No-node theorem: the unrestricted ground state is bosonic

1. Setting and statement

Minimise the energy of N electrons over all spatial wave functions, with no exchange symmetry imposed. The minimiser has no node and is symmetric under every permutation of the electrons, so it is the ground state of N bosons with the same Hamiltonian. The fermionic ground state lies strictly above it as soon as two electrons share a spin.

We use atomic units: lengths in bohr, energies in hartree, imaginary time in ħ/hartree. Electron i has position vector xᵢ, with rᵢ = |xᵢ| and rᵢⱼ = |xᵢ − xⱼ|. A configuration R = (x₁, x₂, …) is a point in 3N dimensions, and ∇ is the gradient in that space. The Hamiltonian is nonrelativistic, with a fixed nucleus of charge Z > 0 and no magnetic field:

    H = −½∇² + V(R),   V = −Σ Z/rᵢ + U,   U = Σ 1/rᵢⱼ.   (1)

The first sum runs over electrons and the second over pairs i < j. The potential is real, acts by multiplication, is independent of spin and is unchanged by permutations of the electrons.

Write ⟨f, h⟩ = ∫ f h dR for real functions and ‖f‖² = ⟨f, f⟩. A trial function is a nonzero function that is square integrable together with its gradient. Its energy is

    ℰ[f] = ∫ (½|∇f|² + V f²) dR / ‖f‖².   (2)

No second derivative appears in (2), so a trial function may have a kink.

Two energies are to be compared. E_B is the infimum of ℰ over all trial functions. To define E_F, fix the numbers N↑ and N↓ of up and down spins, and give spin up to the first N↑ electrons and spin down to the rest. The Pauli principle then requires the spatial function to be antisymmetric under exchanges within each of the two groups. E_F is the infimum of ℰ over such functions. Restricting the set of functions cannot lower an infimum, so E_F ≥ E_B.

We take as a premise that both infima are attained by normalisable functions; section 5 proves this for Li⁺. Each minimiser is then an eigenfunction of H. For the fermionic one this uses the fact that H commutes with permutations and so preserves antisymmetry. Because H is real, the real and imaginary parts of an eigenfunction satisfy the same eigenvalue equation and have the same exchange symmetry. It is therefore enough to treat real functions.

The theorem has four parts:

(i) The unrestricted ground state Φ can be chosen positive, apart from a set of zero volume.
(ii) It is nondegenerate.
(iii) It is symmetric under every permutation of the electrons.
(iv) If N↑ ≥ 2 or N↓ ≥ 2, then E_B < E_F.

2. Route A: round off the kink

The method is to assume that a minimiser has a zero and to construct from it a trial function of lower energy.

Step A1. Taking the modulus leaves the energy unchanged.

Let Ψ be a real, normalised trial function with energy E = ℰ[Ψ]. Define

    Q[f] = ∫ [½|∇f|² + (V − E) f²] dR,

so that ℰ[f] − E = Q[f]/‖f‖² and Q[Ψ] = 0. By the chain rule for functions with square-integrable gradient, ∇|Ψ| = sign(Ψ)∇Ψ almost everywhere, and ∇Ψ vanishes almost everywhere on the set where Ψ = 0. Neither the squared gradient nor Ψ² changes when Ψ is replaced by |Ψ|. Hence

    Q[|Ψ|] = 0,   ℰ[|Ψ|] = ℰ[Ψ].   (3)

In particular, if Ψ minimises the energy, so does |Ψ|.

Step A2. A zero of a minimiser implies a kink in its modulus.

We must exclude the possibility that Ψ vanishes with zero slope at all its zeros, since there would then be no kink to work on. Let Ω be configuration space with the collision points rᵢ = 0 and rᵢⱼ = 0 removed. Each collision fixes three coordinates, so the removed set has zero volume and cannot separate one region from another. Thus Ω is open and connected, and V is smooth on it. A minimiser obeys

    ∇²Ψ = 2(V − E_B)Ψ,

and by elliptic regularity it is smooth on Ω.

Suppose Ψ vanishes somewhere in Ω. It does not vanish throughout, and Ω is connected, so some zero in Ω has points with Ψ ≠ 0 arbitrarily close to it. Choose such a point, nearer to that zero than to the collision set, and fix the overall sign so that Ψ is positive there. Inflate a ball around the point until its surface first touches a zero, R₀. The closed ball lies in Ω, and Ψ > 0 in its interior.

Hopf's boundary lemma states that if a function is smooth on a closed ball, is positive inside, satisfies ∇²Ψ = qΨ with q bounded, and vanishes at a point of the surface, then its normal derivative at that point is nonzero. These conditions hold with q = 2(V − E_B), so ∇Ψ(R₀) ≠ 0.

By the implicit function theorem, the zeros near R₀ form a smooth patch of dimension 3N − 1, across which Ψ changes sign. Let y label points of the patch, and let s be the signed distance from it, positive where Ψ > 0. Then

    Ψ = g(y) s + O(s²),   g = |∇Ψ| on the patch, g > 0.

The modulus behaves as g|s|: its slope jumps from −g to +g at the node.

Step A3. Rounding the kink lowers the energy at first order in the width.

Choose a smooth weight w(y) with 0 ≤ w ≤ 1 that is not identically zero and vanishes near the edge of the patch. For a small width ε define

    η = g(y) w(y) (ε − |s|)²/(2ε)   for |s| < ε,   (4)

with η = 0 elsewhere, and take the trial function f = |Ψ| + η. The correction η and its slope both vanish at |s| = ε. Where w = 1, the leading part of f inside the layer is

    g|s| + g(ε − |s|)²/(2ε) = g(s² + ε²)/(2ε).

This is a parabola that joins the two straight flanks with matching value and slope, and that stands at height gε/2 above the former node.

Since Q[|Ψ|] = 0, the value of Q[f] is the change of the integrand of Q, integrated over the layer. In the layer the volume element is [1 + O(ε)] dS ds, where dS is the area element of the patch. The squared gradient is the sum of a normal part (∂f/∂s)² and a tangential part.

Take the normal part first. With u = |s|/ε,

    ∂|Ψ|/∂s = sign(s) g + O(ε),
    ∂f/∂s = sign(s) g [1 − w(1 − u)] + O(ε).

The two sides of the node contribute equally at leading order, which cancels the factor ½ of the kinetic energy. The change per unit area of the patch is

    ε g² ∫₀¹ ([1 − w(1 − u)]² − 1) du + O(ε²) = −ε g² (w − w²/3) + O(ε²).

For the remaining terms, note that |Ψ|, η and their tangential derivatives are all of order ε inside the layer, and that V is bounded there. Each remaining term is quadratic in these quantities and is integrated over a thickness 2ε. The tangential kinetic energy and the term in V − E therefore change by O(ε³). The same count gives ‖f‖² = 1 + O(ε³). Altogether,

    ℰ[f] − E = −ε ∫ g² (w − w²/3) dS + O(ε²).   (5)

For 0 < w ≤ 1 the factor w − w²/3 is positive, and at w = 1 it equals 2/3. The energy thus falls linearly in ε. The calculation of (5) used a smooth Ψ with a smooth nodal patch; it did not use the eigenvalue equation.

Step A4. The four statements follow.

If a minimiser had a zero in Ω, steps A2 and A3 would give ℰ[f] < E_B for small enough ε, contrary to the definition of E_B. So a minimiser has no zero in Ω. A continuous function without zeros on a connected set has one sign, which we choose positive. This proves (i).

Let Φ₁ and Φ₂ be two minimisers, and pick any point R₁ of Ω. The combination

    Φ₂(R₁) Φ₁(R) − Φ₁(R₁) Φ₂(R)

solves the eigenvalue equation at E_B and vanishes at R = R₁. Were it not identically zero, it would be a minimiser with a zero in Ω, which has just been excluded. Hence Φ₁ and Φ₂ are proportional, which proves (ii). Call the positive, normalised minimiser Φ.

For a permutation P of the electrons, Φ(PR) has the same norm and energy as Φ(R) and is also positive. By (ii) it equals Φ(R), which proves (iii). The unrestricted minimum is therefore also the minimum over symmetric functions, the bosonic ground-state energy.

If two electrons share a spin, the fermionic minimiser Ψ_F changes sign when they are exchanged, so it takes both signs. By (i) it is not an unrestricted minimiser. Its energy E_F therefore differs from E_B, and with E_F ≥ E_B this proves (iv).

3. Route B: positivity of the propagator

The method is to show that propagation in imaginary time carries amplitude from every configuration to every other with a positive weight. No result of route A is used.

Step B1. Write the propagator as an average over paths.

Fix an imaginary time τ > 0 and let K = exp(−τH). The bottom of the spectrum of H is E_B, so by the spectral theorem K is a bounded self-adjoint operator with norm

    λ = exp(−τE_B).

This means ‖Kf‖ ≤ λ‖f‖ for every square-integrable f. Without a potential, the kernel of K is the diffusion kernel

    G(R, R′) = (2πτ)^(−3N/2) exp(−|R − R′|²/(2τ)).

The Feynman–Kac formula holds for potentials of the Kato class, those for which the mean of ∫|V| dt along Brownian paths tends to zero with the duration of the path, uniformly in the starting point. The Coulomb potential (1) is of this class. The formula reads

    K(R, R′) = G(R, R′) · Av[exp(−∫ V(R(t)) dt)].   (6)

Time integrals run from 0 to τ. The average Av is over Brownian bridges, the free diffusion paths R(t) pinned at R(0) = R′ and R(τ) = R.

At time t, the distribution of a bridge is proportional to the product of two diffusion kernels, of durations t and τ − t. Its 3N coordinates are therefore independent Gaussians. Their inverse variances add to 1/t + 1/(τ − t), so each has variance t(τ − t)/τ.

Step B2. The kernel is strictly positive.

The weight of each path in (6) is nonnegative. To show that the divergence of the repulsion does not drive the average to zero, we bound it from below. The nuclear attraction is negative, so V ≤ U, and replacing V by U cannot increase the weight of any path. Jensen's inequality for the convex exponential function then gives

    Av[exp(−∫ V dt)] ≥ Av[exp(−∫ U dt)] ≥ exp(−∫ Av[U] dt).

Consider one pair of electrons. At time t their separation vector is Gaussian. Each component has variance

    σ² = 2t(τ − t)/τ,

and the centre lies at some distance d from the origin that depends on the end points of the path. The mean of 1/rᵢⱼ is the electrostatic potential of a unit Gaussian charge at distance d from its centre:

    Av[1/rᵢⱼ] = erf(d/(√2 σ))/d ≤ √(2/π)/σ.

The inequality follows from erf(z) ≤ 2z/√π for z ≥ 0, and its right side is the limiting value at d = 0. This bound is independent of the end points. Using ∫ dt/√(t(τ − t)) = π, we find

    ∫ Av[1/rᵢⱼ] dt ≤ √(τ/π) ∫ dt/√(t(τ − t)) = √(πτ).

With n = N(N − 1)/2 pairs, the result is

    K(R, R′) ≥ G(R, R′) exp(−n√(πτ)) > 0.   (7)

Consequently, if f ≥ 0 and ‖f‖ > 0, then Kf is strictly positive throughout configuration space, however small the region occupied by f. Here and in the rest of route B, statements about functions hold apart from sets of zero volume.

Step B3. The ground state has one sign.

Let Ψ be any real eigenfunction of H, with eigenvalue E. Split it as Ψ = Ψ₊ − Ψ₋, where Ψ₊ = max(Ψ, 0) and Ψ₋ = max(−Ψ, 0). Then |Ψ| = Ψ₊ + Ψ₋, and the eigenvalue equation gives

    exp(−τE) Ψ = KΨ₊ − KΨ₋.

Take the modulus of both sides and use the identity |A − B| = A + B − 2 min(A, B) for real numbers A and B:

    K|Ψ| = exp(−τE) |Ψ| + 2M,   M = min(KΨ₊, KΨ₋).   (8)

The minimum is taken at each configuration. The function M is the amount by which the propagated positive and negative parts overlap and cancel. If Ψ takes both signs, (7) makes both KΨ₊ and KΨ₋ strictly positive, and so M > 0.

Now set E = E_B and suppose that Ψ takes both signs. The squared norm of (8) is

    ‖K|Ψ|‖² = λ²‖Ψ‖² + 4λ⟨|Ψ|, M⟩ + 4‖M‖² > λ²‖Ψ‖².

This contradicts ‖Kf‖ ≤ λ‖f‖ for f = |Ψ|. A ground state therefore has one sign. Choose a normalised one with Φ ≥ 0. Then Φ = KΦ/λ is strictly positive by (7), which proves (i).

Step B4. An eigenfunction with both signs lies strictly higher.

Return to (8) for a general real eigenfunction and take its inner product with Φ. Since K is self-adjoint, ⟨Φ, K|Ψ|⟩ = λ⟨Φ, |Ψ|⟩. Since Φ is positive, ⟨Φ, |Ψ|⟩ > 0, and we may divide by it:

    exp(−τE_B) − exp(−τE) = 2⟨Φ, M⟩/⟨Φ, |Ψ|⟩.   (9)

If Ψ takes both signs, the right side is strictly positive and E > E_B. Equation (9) expresses the distance of a level from the ground state through the cancellation between its positive and negative parts.

If E_B were degenerate, there would be a real ground state orthogonal to Φ. A function orthogonal to a positive function takes both signs, so (9) would place its energy above E_B, a contradiction. This proves (ii).

A permutation commutes with H, so it maps Φ to a positive, normalised eigenfunction of eigenvalue E_B. By (ii) that function is Φ, which proves (iii).

If two electrons share a spin, Ψ_F is odd under their exchange, so both its positive and its negative part are nonzero. Equation (9) with E = E_F gives E_B < E_F, which proves (iv).

4. What each route assumes

Both routes use a real Hamiltonian made of the kinetic term −½∇² and a potential that acts by multiplication. In route A this form gives (3), because the energy depends on the function through |∇Ψ|² and Ψ² alone. In route B it gives the real, nonnegative path weights of (6).

Both use the premise that E_B is attained, since each argues about an existing ground state. Permutation symmetry of V is not needed for (i) or (ii); it enters in (iii) and (iv). Statement (iv) also uses the spin independence of H, which reduces the Pauli principle to a condition on the spatial function, and the premise that E_F is attained.

Route A further assumes that V is smooth on an open, connected set Ω whose complement has zero volume, and that trial functions are free to be nonzero anywhere in Ω. Its tools are the variational principle, elliptic regularity and Hopf's lemma. The argument is local: it alters the function in a thin layer around one nodal patch, and connectedness extends the conclusion to all of Ω. It yields positivity at every point of Ω and the rate (5) at which rounding a node lowers the energy.

Route B further assumes that the Feynman–Kac formula holds and that the repulsive part of V has a finite time-integrated mean along Brownian bridges. Its tools are the spectral theorem and Jensen's inequality. The argument is global, and it needs neither derivatives of V nor any information on the shape of the nodal set. It yields positivity apart from a set of zero volume, the kernel bound (7) and the level formula (9).

Connectedness in route A and strict positivity of the kernel in route B do the same job, and the theorem needs a premise of this kind. Take two particles on a line, at z₁ and z₂, in a symmetric confining potential, and require every trial function to vanish at z₁ = z₂. The integrals in (2) split into contributions from two half-planes that are mirror images of each other. A minimiser on one half-plane can be continued to the other as an even or as an odd function, with the same energy, so E_B = E_F. Route A stops because the correction η is nonzero on the wall and is not allowed. Route B stops because every path between the half-planes meets the wall, so the kernel between them is zero.

5. Li⁺: the 1s² singlet and the 1s2s triplet

Take N = 2 and Z = 3 in (1). For N↑ = N↓ = 1 the spatial function is unconstrained. The symmetric function Φ, multiplied by the antisymmetric singlet spin function, is an allowed electronic state, so the lowest singlet has energy E_B and no node. For N↑ = 2 the spin state is a triplet and the spatial function is antisymmetric. In this section E_F means the lowest triplet energy.

Energy bounds and the existence premise

Use the normalised hydrogenic 1s and 2s orbitals with a common adjustable charge ζ:

    a(r) = √(ζ³/π) exp(−ζr),
    b(r) = √(ζ³/(32π)) (2 − ζr) exp(−ζr/2).

They are orthogonal. Their kinetic energies are ζ²/2 and ζ²/8, and their mean values of 1/r are ζ and ζ/4. The trial functions for the two configurations are

    Ψ_S = a(r₁) a(r₂),
    Ψ_T = [a(r₁) b(r₂) − b(r₁) a(r₂)]/√2.

For functions of r₁ and r₂ alone, 1/r₁₂ may be replaced by its angular average 1/max(r₁, r₂). The radial integrals then give 5ζ/8 for the 1s–1s repulsion, 17ζ/81 for the direct 1s–2s repulsion and 16ζ/729 for the exchange integral. With γ = 17/81 − 16/729,

    ℰ[Ψ_S] = ζ² − 2Zζ + 5ζ/8,
    ℰ[Ψ_T] = 5ζ²/8 − 5Zζ/4 + γζ.

The singlet expression is lowest at ζ = Z − 5/16 = 2.6875, where it equals E_S = −ζ² = -7.223 hartree. The triplet expression is lowest at ζ = Z − 4γ/5 = 2.8497, where it equals E_T = −5ζ²/8 = -5.075 hartree. These are upper bounds on E_B and E_F respectively.

By the Hunziker–van Winter–Zhislin theorem, the spectrum of the two-electron ion below the ionisation threshold −Z²/2 = -4.500 hartree consists of isolated eigenvalues. Both E_S and E_T lie below this threshold, so both infima are attained, as the premise of section 1 requires.

Lower bounds follow by dropping the positive repulsion U. Without a symmetry constraint both electrons can then occupy the hydrogenic 1s level, so E_B ≥ −Z² = -9.000 hartree. An antisymmetric function needs two different orbitals, so E_F ≥ −Z²/2 − Z²/8 = -5.625 hartree. Combining the four bounds,

    −5Z²/8 − E_S ≤ E_F − E_B ≤ E_T + Z².   (10)

The gap lies between 1.598 and 3.925 hartree, that is, between 43.5 and 107 eV. The lower bound is positive, which confirms (iv) for Li⁺ without using either route.

Route A on the triplet trial function

The ratio of the orbitals has derivative

    d(b/a)/dr = −ζ² r exp(ζr/2)/(2√32),

which is negative for r > 0. The ratio takes each value at most once, so the node of Ψ_T is the surface r₁ = r₂. Introduce s = (r₁ − r₂)/√2, the signed distance from the node, and r = (r₁ + r₂)/2. For functions of r₁ and r₂ the volume element is √2 (4π)² r₁² r₂² dr ds, and |∇f|² = (∂f/∂s)² + ½(∂f/∂r)². On the node, with primes denoting radial derivatives,

    g = a′b − ab′ = ζ⁵ r exp(−3ζr/2)/(8√2 π),
    dS = √2 (4πr²)² dr.

The integral over the whole node converges:

    ∫ g² dS = (√2/8) ζ¹⁰ ∫ r⁶ exp(−3ζr) dr = 10√2 ζ³/3⁵,

where r runs from 0 to ∞. Letting w tend to 1 over the whole node, the first-order term of (5) becomes −κε, with

    κ = (2/3) ∫ g² dS = 20√2 ζ³/3⁶.

At the optimal triplet value of ζ, κ = 0.8978 hartree per bohr. The table compares this term with the full energy change, found by numerical integration of (2) for f = |Ψ_T| + η with w = 1.

    ε (bohr)  |  −κε (hartree)  |  ℰ[f] − E_T (hartree)
    0.01  |  −0.008978  |  −0.008978
    0.1  |  −0.08978  |  −0.08965
    0.3  |  −0.2693  |  −0.2650

At the smallest width the two agree to better than one part in a thousand, and at all three widths the energy is lowered. The function f is even in s and hence symmetric under exchange. It is an allowed spatial function for the singlet and is forbidden for the triplet, so the triplet cannot gain this energy.

Step A3, the rounding of the kink, is shown for the Li⁺ triplet on a cut across the node at fixed r = 2/ζ = 0.702 bohr, with ζ = 2.8497. The function Ψ_T changes sign at s = 0, where its modulus, which has the same energy, has a kink. For ε = 0.1 and 0.3 bohr, the trial function f = |Ψ_T| + η stands at height gε/2 above the former node and rejoins |Ψ_T| with matching slope at |s| = ε.

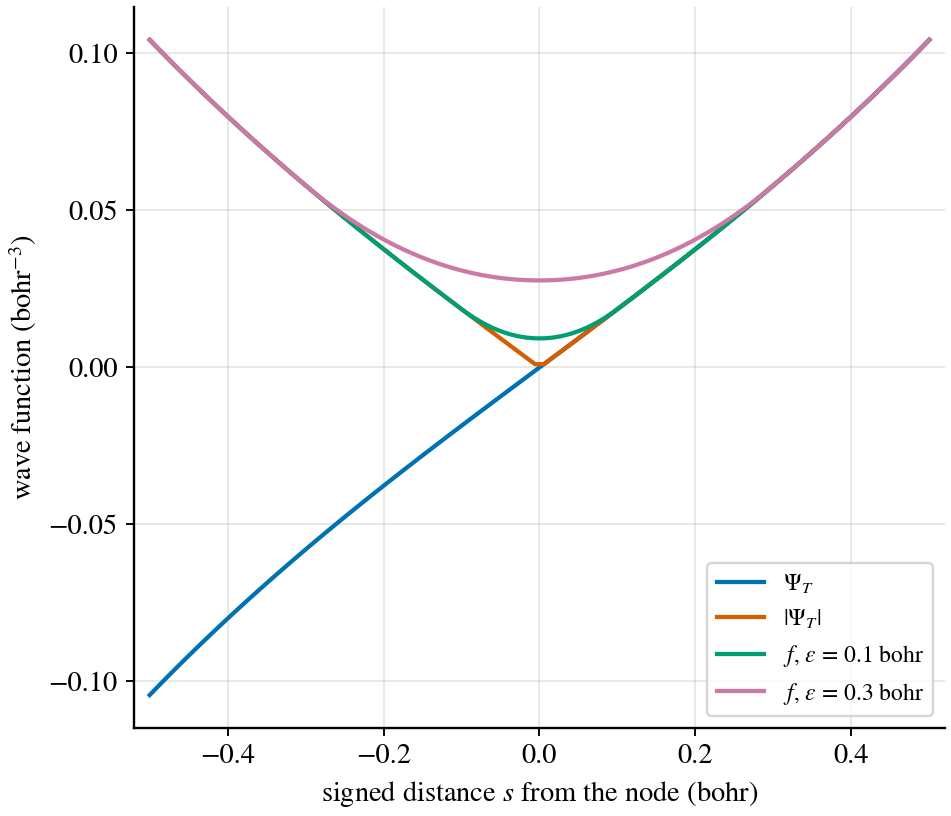

Route B and the sign problem

Let f now be any normalised antisymmetric starting function, with positive and negative parts f₊ and f₋. Represent them by two populations of walkers that diffuse and branch independently, so that their mean densities after time τ are Kf₊ and Kf₋. The fermionic signal is the difference Kf, and the total walker density is the sum K|f|.

The spectrum of H on antisymmetric functions starts at E_F, so ‖Kf‖ ≤ exp(−τE_F). The Cauchy–Schwarz inequality gives ‖K|f|‖ ≥ ⟨Φ, K|f|⟩ = exp(−τE_B)⟨Φ, |f|⟩, and this overlap is nonzero because Φ is positive. Therefore

    ‖Kf‖/‖K|f|‖ ≤ exp(−τ(E_F − E_B))/⟨Φ, |f|⟩.   (11)

By (iv), the signal decays exponentially relative to the total density for every such starting function. For the Li⁺ triplet, the lower bound in (10) shows that the right side of (11) falls tenfold in an imaginary time of at most ln 10/(−5Z²/8 − E_S) = 1.44 ħ/hartree. For the singlet, the positive starting function Ψ_S has no negative part, so signal and total density coincide at every τ.